\section*{Margin comments on Dodge's continuous sampling plan}

\paragraph{On ``unit'', ``inspected'' and ``outgoing''.}
A unit is one wire-bonded microcontroller package, and it is defective if at least one of its bonds fails the inspection criterion. Inspection is taken to be free of error. The plan has two phases. In screening, every unit is inspected until $i$ in a row are good. In sampling, each unit is inspected with probability $f$, chosen independently of its quality and of all other choices, until an inspected unit is defective; screening then resumes. Each defective found is replaced by a good package. $F$ is the long-run fraction of units inspected, and AOQ is the long-run fraction defective after replacement.

\paragraph{On ``the process has defective fraction $p$''.}
This premise leaves the order of the defectives open. The model line used here has $i=150$, $f=0.05$ and an assumed $p=0.02$, and its defectives come in runs. After a defective unit the next is defective with an assumed probability $r=0.8$; after a good unit the next is defective with probability $a$. Earlier units have no further influence. In the long run, runs of defectives begin as often as they end, so $(1-p)a=p(1-r)$ and
\begin{equation}
a=\frac{p(1-r)}{1-p}. \label{eq:a}
\end{equation}
The premises are $0<p<1$, $0\le r<1$, $a<1$, $0<f<1$ and $i\ge 1$.

\paragraph{WRONG ATTEMPT: the runs are ignored.}
The chance that the next $i$ units are all good is written as
\begin{equation}
Q_{\mathrm{w}}=(1-p)^i. \label{eq:wrongQ}
\end{equation}
With independent units, the mean lengths of screening and sampling would be
\begin{equation}
u_{\mathrm{w}}=\frac{1-(1-p)^i}{p(1-p)^i},\qquad v_{\mathrm{w}}=\frac{1}{fp}. \label{eq:wronguv}
\end{equation}
All units in screening and a fraction $f$ of those in sampling are inspected, which gives
\begin{equation}
F_{\mathrm{w}}=\frac{u_{\mathrm{w}}+f v_{\mathrm{w}}}{u_{\mathrm{w}}+v_{\mathrm{w}}}
=\frac{f}{f+(1-f)(1-p)^i},\qquad
\mathrm{AOQ}_{\mathrm{w}}=p(1-F_{\mathrm{w}}). \label{eq:wrongF}
\end{equation}
The wrong answer for the model line is $F_{\mathrm{w}}=0.521$ and $\mathrm{AOQ}_{\mathrm{w}}=0.00957$.

\paragraph{The symptom: set $i=1$.}
Screening starts just after a defective and, for $i=1$, stops at the first good unit. Each unit on the way is good with probability $1-r$, so the mean screening length is $1/(1-r)=5.00$ units. Equation (\ref{eq:wronguv}) gives $1/(1-p)=1.02$ units instead. The two agree if and only if $r=p$.

\paragraph{The faulty line.}
It is (\ref{eq:wrongQ}). The product of $i$ equal factors $1-p$ requires independent units. On the model line the first factor follows a defective and equals $1-r$; each of the other $i-1$ factors follows a good unit and equals $1-a$. The correct chance is
\begin{equation}
Q=(1-r)(1-a)^{i-1}. \label{eq:Q}
\end{equation}
For $r>p$, equation (\ref{eq:a}) gives $a<p$, so the first factor is smaller than $1-p$ and the others are larger. Here $Q=0.1087$, against $Q_{\mathrm{w}}=0.0483$. The same assumption of independence enters $v_{\mathrm{w}}$ and the relation $\mathrm{AOQ}_{\mathrm{w}}=p(1-F_{\mathrm{w}})$, so these need new derivations too.

\paragraph{Mending ``the mean length of screening''.}
Divide screening into attempts. Each attempt starts just after a defective and ends at the next defective or at the $i$th good unit in a row. Its first unit is certain to be inspected. Its unit number $k+2$, with $0\le k\le i-2$, is reached if the first $k+1$ are good, which has probability $(1-r)(1-a)^k$. The mean length of an attempt is therefore
\begin{equation}
\ell=1+(1-r)\sum_{k=0}^{i-2}(1-a)^k
=1+\frac{(1-r)\left[1-(1-a)^{i-1}\right]}{a},
\end{equation}
where the sum is empty for $i=1$. Attempts are independent and succeed with probability $Q$, so their mean number is $1/Q$. Wald's identity gives $u=\ell/Q$. Since (\ref{eq:a}) implies $(a+1-r)/a=1/p$,
\begin{equation}
u=\frac{1}{pQ}-\frac1a. \label{eq:u}
\end{equation}

\paragraph{Mending ``the mean length of sampling''.}
Let $v$ and $v_D$ be the mean numbers of units still to come in sampling when the last unit was good, or was defective and escaped inspection. One step ahead,
\begin{equation}
v=1+(1-a)v+a(1-f)v_D,\qquad
v_D=1+(1-r)v+r(1-f)v_D .
\end{equation}
The first equation gives $v=1/a+(1-f)v_D$. Put into the second, it gives $f v_D=1+(1-r)/a=1/p$. Sampling starts after a good unit, so its mean length is
\begin{equation}
v=\frac1a+\frac{1-f}{fp}. \label{eq:v}
\end{equation}

\paragraph{Mending ``hence $F$''.}
A cycle consists of one screening phase and the sampling phase after it. It begins just after a defective and ends with one, so successive cycles are independent and alike. Whether sampling reaches a given unit depends on earlier units and choices, not on the choice to inspect that unit; the mean number inspected in sampling is thus $fv$. The terms $1/a$ cancel in the cycle length:
\begin{equation}
u+v=\frac{f+(1-f)Q}{fpQ}. \label{eq:cycle}
\end{equation}
By the renewal-reward theorem $F=(u+fv)/(u+v)$, which with $p/a=(1-p)/(1-r)$ becomes
\begin{equation}
F=\frac{f\left[1-(1-f)Q\,\dfrac{r-p}{1-r}\right]}{f+(1-f)Q}. \label{eq:F}
\end{equation}

\paragraph{Mending ``AOQ $=p(1-F)$''.}
Count the escaped defectives directly. Each defective met in sampling is inspected with probability $f$, and the first one inspected ends the phase. The mean number met is $1/f$, of which one is found and $(1-f)/f$ escape. None escapes in screening. Division by (\ref{eq:cycle}) gives
\begin{equation}
\mathrm{AOQ}=\frac{p(1-f)Q}{f+(1-f)Q}
=\frac{p(1-F)}{1-f+f\,\dfrac{1-p}{1-r}}. \label{eq:AOQ}
\end{equation}
For $r>p$ the last denominator exceeds 1, so the uninspected units have a defective fraction below $p$. Even with the correct $F$, the product $p(1-F)$ would give 0.01610 on the model line, not the 0.01348 that follows from (\ref{eq:AOQ}).

\paragraph{Where Dodge's formulas return.}
Independent units have $r=p$. Then $a=p$ and $Q=(1-p)^i$, and (\ref{eq:F}) and (\ref{eq:AOQ}) reduce to
\begin{equation}
F=\frac{f}{f+(1-f)(1-p)^i},\qquad \mathrm{AOQ}=p(1-F).
\end{equation}
These are Dodge's results, with independence as a stated premise.

\paragraph{The size of the error on the model bonding line.}

\begin{center}
\begin{tabular}{lcc}
 & Runs ignored (wrong) & Runs included \\
\hline
Inspected fraction $F$ & 0.521 & 0.195 \\
Outgoing fraction AOQ & 0.00957 & 0.01348 \\
\end{tabular}
\end{center}

The wrong attempt overstates the inspected fraction by a factor of 2.68. It understates the outgoing defective fraction: the mended value is 1.41 times the wrong one. Per 10000 packages shipped, the model line passes on average 135 defectives, where the wrong attempt promises 95.7.

AOQ is plotted against the process defective fraction $p$, with and without the runs, for fixed $i=150$, $f=0.05$ and $r=0.8$. The curves cross at $p=0.013$: below this value the wrong attempt overstates AOQ, and above it, where the model line lies, it understates AOQ. With the runs included, the maximum of AOQ is higher and lies at a larger $p$.

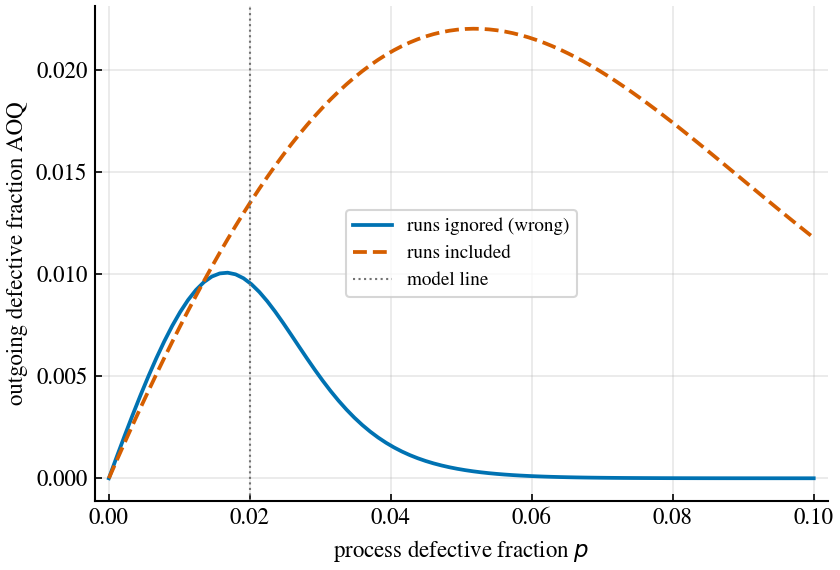

